# Response of the oxygen lone-pair dipole to angle, orbital size and bond polarity

## The centroid of a hybrid

Let $s$ and $p$ be real, normalised orbitals on a nucleus at the origin, with positive radial functions and with the positive lobe of $p$ along $+z$. The hybrid

$$h=\frac{s+\lambda p}{\sqrt{1+\lambda^2}},\qquad \lambda\ge 0,$$

has the s fraction $f=1/(1+\lambda^2)$. The densities $s^2$ and $p^2$ are even under inversion and have no first moment, so the centroid comes from the cross term:

$$\langle h|z|h\rangle=\frac{2\lambda}{1+\lambda^2}\,D=2D\sqrt{f(1-f)},\qquad D=\langle s|z|p\rangle . \tag{1}$$

Since $1+\lambda^2-2\lambda=(1-\lambda)^2\ge0$, the displacement at fixed $D$ is largest for the sp hybrid, $\lambda=1$, where it equals $D$. An electron of charge $-e$ in $h$ contributes $-e\langle h|z|h\rangle$ to the $z$ component of the dipole about the nucleus.

Take Slater radial functions $Nr^{n-1}e^{-\zeta r/a_0}$, with $n\ge2$, Bohr radius $a_0$ and $N^2=(2\zeta/a_0)^{2n+1}/(2n)!$. The angular integral in $D$ is $1/\sqrt3$. The radial one follows from $\int_0^\infty r^{2n+1}e^{-\beta r}dr=(2n+1)!/\beta^{2n+2}$, and for exponents $\zeta_s$ and $\zeta_p$

$$D=\frac{(2n+1)\,a_0}{\sqrt3\,(\zeta_s+\zeta_p)}\left(\frac{2\sqrt{\zeta_s\zeta_p}}{\zeta_s+\zeta_p}\right)^{2n+1}. \tag{2}$$

For a common exponent $\zeta$ this reduces to

$$D=\frac{2n+1}{2\sqrt3\,\zeta}\,a_0 . \tag{3}$$

## A model of oxygen in H₂O

Describe the oxygen valence shell by four orthonormal hybrids of Slater 2s and 2p orbitals: two equivalent bond hybrids $b_\pm$ in the $yz$ plane and two equivalent lone-pair hybrids $l_\pm$ in the $xz$ plane. The $z$ axis bisects the bond hybrids and points away from the hydrogens. Let $\theta$ be the angle between the bond hybrids, with $\pi/2<\theta<\pi$, and put $t=\cot(\theta/2)$, so that $0<t<1$. The orthonormal set is

$$b_\pm=\frac{\sqrt{1-t^2}\,s-t\,p_z\pm p_y}{\sqrt2},\qquad l_\pm=\frac{t\,s+\sqrt{1-t^2}\,p_z\pm p_x}{\sqrt2}.$$

Each bond hybrid has the s fraction $(1-t^2)/2$ and each lone pair $t^2/2$. Applying Eq. (1) along the axis of each hybrid gives the centroids

$$\langle\mathbf r\rangle_{b_\pm}=D\sqrt{1-t^2}\,(0,\pm1,-t),\qquad \langle\mathbf r\rangle_{l_\pm}=Dt\,\bigl(\pm1,0,\sqrt{1-t^2}\bigr). \tag{4}$$

Assume the one-centre valence density $2(l_+^2+l_-^2)+q(b_+^2+b_-^2)$, where $q$ is the population of a bond hybrid and $0\le q\le2$. The atomic dipole is defined as the dipole of this density about the oxygen nucleus; the protons and all densities involving hydrogen orbitals lie outside this definition.

Equation (4) yields the distance $d$ of one lone-pair centroid from the nucleus, the magnitude $M$ of the dipole of the four lone-pair electrons, and the magnitude $\mu$ of the atomic dipole:

$$d=Dt\sqrt{2-t^2},\qquad M=4eDt\sqrt{1-t^2},\qquad \mu=\Bigl(1-\frac q2\Bigr)M . \tag{5}$$

With dipoles directed from negative to positive charge, both point along $-z$, towards the side of the hydrogens.

The reference state has the assumed parameters $\theta$ = 105°, $\zeta$ = 2.25 and $q$ = 1; all numbers below belong to this model. Each lone pair then has $\lambda^2$ = 2.40, and $D$ = 0.339 Å, $d$ = 0.309 Å, $M$ = 3.21 debye and $\mu$ = 1.60 debye.

**Question.** In which direction, and by how much, do $d$, $M$ and $\mu$ change when (a) the angle opens, (b) the whole shell contracts, (c) the 2p orbitals expand at fixed 2s, and (d) the bonds transfer electrons to oxygen? Parameters not named in a change keep their reference values.

## (a) Opening the angle

*Reasoning.* To remain orthogonal at a wider angle, the bond hybrids need more s character, which they take from the lone pairs. Each lone pair already has an s fraction below $1/2$, here 0.294. It moves further from sp, so $d$ falls.

For $M$, form the combinations

$$u=\frac{l_++l_-}{\sqrt2}=t\,s+\sqrt{1-t^2}\,p_z,\qquad p_x=\frac{l_+-l_-}{\sqrt2}.$$

The density is unchanged, since $l_+^2+l_-^2=u^2+p_x^2$. The pure p orbital has no dipole, so $u$ carries all of $M$. Its s fraction is $t^2$ = 0.589, which exceeds $1/2$. Losing s character brings $u$ closer to sp, and $M$ should at first rise, although each lone-pair centroid retreats.

*Calculation.* With $dt/d\theta=-(1+t^2)/2$, Eq. (5) gives

$$\frac{\partial\ln d}{\partial\theta}=-\frac{1-t^4}{t(2-t^2)},\qquad \frac{\partial\ln M}{\partial\theta}=\frac{\partial\ln\mu}{\partial\theta}=\frac{(1+t^2)(2t^2-1)}{2t(1-t^2)} . \tag{6}$$

At the reference angle these slopes are -1.05% and +0.78% per degree. The first is negative throughout the range. The second changes sign at $t^2=1/2$, the tetrahedral angle with $\cos\theta=-1/3$, where $u$ is an sp hybrid and $M$ reaches its maximum $2eD$ = 3.26 debye.

The two signs are reconciled by the angle $\varphi$ between the lone-pair axes. From Eq. (4), $\cos\varphi=-t^2/(2-t^2)$ and $M=4ed\cos(\varphi/2)$. As $\theta$ opens, $\varphi$ closes from its reference value of 114.7°, and below the tetrahedral angle the better alignment outweighs the shorter displacement. In the limit $\theta\to\pi/2$ the lone pairs are opposed sp hybrids: $d$ tends to its largest value while $M$ tends to zero.

The lone-pair dipole rises steeply from zero to a maximum at the tetrahedral angle, 109.5°, whereas the centroid distance falls over the whole range. The curves show $M/(2eD)$ and $d/D$ from Eq. (5) against $\theta$ at fixed $D$; at fixed $q$, $\mu$ is proportional to $M$. The reference angle of 105° lies just below the maximum, where the two respond in opposite directions, while beyond the maximum they fall together.

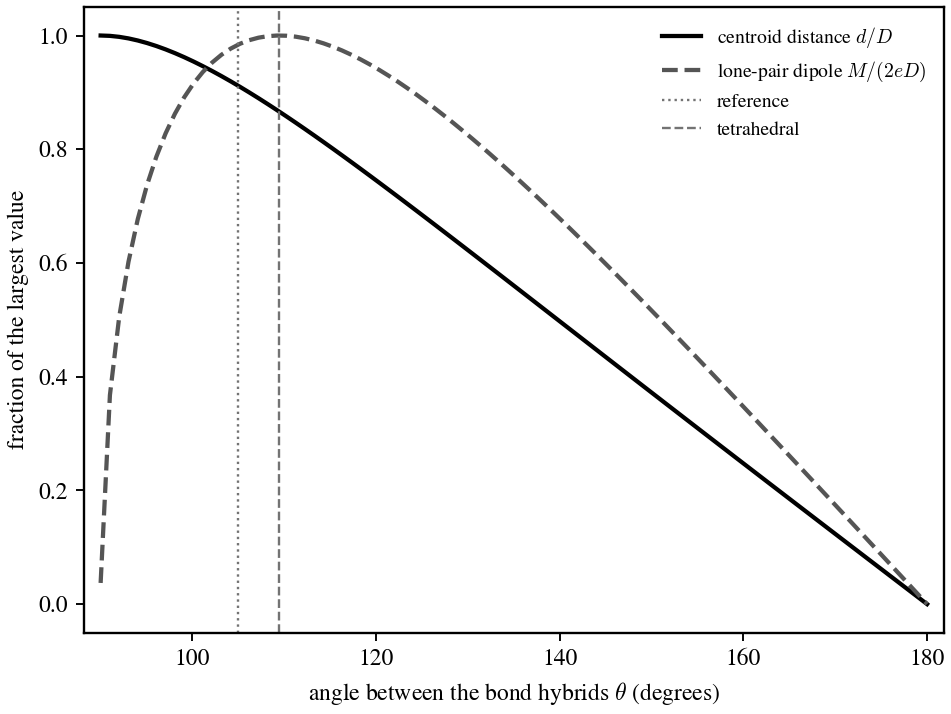

## (b) Contracting the shell

*Reasoning.* Raising the common exponent shrinks every orbital by the same factor and leaves the mixing coefficients unchanged. All first moments should shrink by that factor.

*Calculation.* Equation (3) gives $\partial\ln D/\partial\ln\zeta=-1$. Multiplying $\zeta$ by 1.1 therefore changes each of $d$, $M$ and $\mu$ by -9.1%.

## (c) Expanding 2p at fixed 2s

*Reasoning.* At $\zeta_s=\zeta_p$ the two radial functions enter $D$ symmetrically, so each exponent accounts for half the response in (b). A small expansion of 2p should raise $D$. A very diffuse 2p orbital, however, has a vanishing amplitude where 2s is concentrated, and the cross density $sp$ is lost. The response must then reverse.

*Calculation.* Put $x=\zeta_p/\zeta_s$ and $n=2$ in Eq. (2):

$$\frac{D(x)}{D(1)}=x^{5/2}\left(\frac{2}{1+x}\right)^{6},\qquad \frac{\partial\ln D}{\partial\ln x}=\frac52-\frac{6x}{1+x}. \tag{7}$$

The logarithmic slope is $-1/2$ at $x=1$, as predicted, and vanishes at $x=5/7$. Expanding 2p can thus raise $d$, $M$ and $\mu$ by at most 8.7%. At $x$ = 0.5 all three are below their reference values again.

## (d) Polarising the bonds

*Reasoning.* The four centroids in Eq. (4) sum to zero, so an equally occupied set of hybrids has no dipole. Electrons added to the bond hybrids cancel more of the lone-pair dipole, and $\mu$ falls to zero at $q=2$. If the added electrons also screen the nucleus, the shell expands, which by (b) raises $d$ and $M$ and opposes the fall of $\mu$.

*Calculation.* Write $\zeta=Z_{\rm eff}/2$ and let each added valence electron lower the effective nuclear charge $Z_{\rm eff}$ by an assumed $\kappa$ = 0.35. The two bonds add $2\Delta q$ electrons, so $\Delta\zeta=-\kappa\,\Delta q$, and for $q<2$

$$\frac{d\ln M}{dq}=\frac{\kappa}{\zeta},\qquad \frac{d\ln\mu}{dq}=-\frac{1}{2-q}+\frac{\kappa}{\zeta}. \tag{8}$$

Cancellation outweighs expansion when $\zeta>\kappa(2-q)$. The reference state meets this condition: the slope of $\ln\mu$ is −0.844, against -1 without screening.

## Finite changes

The table gives the percentage changes from the reference state, evaluated from Eqs. (2) and (5) without linearisation.

| Change | $\Delta d/d$ (%) | $\Delta M/M$ (%) | $\Delta\mu/\mu$ (%) |
|---|---|---|---|
| (a) $\theta$ = 95° | +8.3 | -25.4 | -25.4 |
| (a) $\theta$ = 109.5°, tetrahedral | -5.0 | +1.6 | +1.6 |
| (a) $\theta$ = 120° | -18.2 | -4.2 | -4.2 |
| (b) $\zeta$ multiplied by 1.1 | -9.1 | -9.1 | -9.1 |
| (c) $x$ = 0.9 | +4.5 | +4.5 | +4.5 |
| (c) $x$ = 0.5 | -0.7 | -0.7 | -0.7 |
| (d) $q$ = 1.2, fixed $\zeta$ | 0 | 0 | -20.0 |
| (d) $q$ = 1.2, with screening | +3.2 | +3.2 | -17.4 |

The radial changes (b) and (c) act through the common factor $D$ and move all three quantities in proportion. The angle and the bond population act on the vector sum of the centroids as well. Closing the angle from its reference value, or polarising the bonds with screening, therefore moves each lone-pair centroid further from the nucleus while lowering the atomic dipole.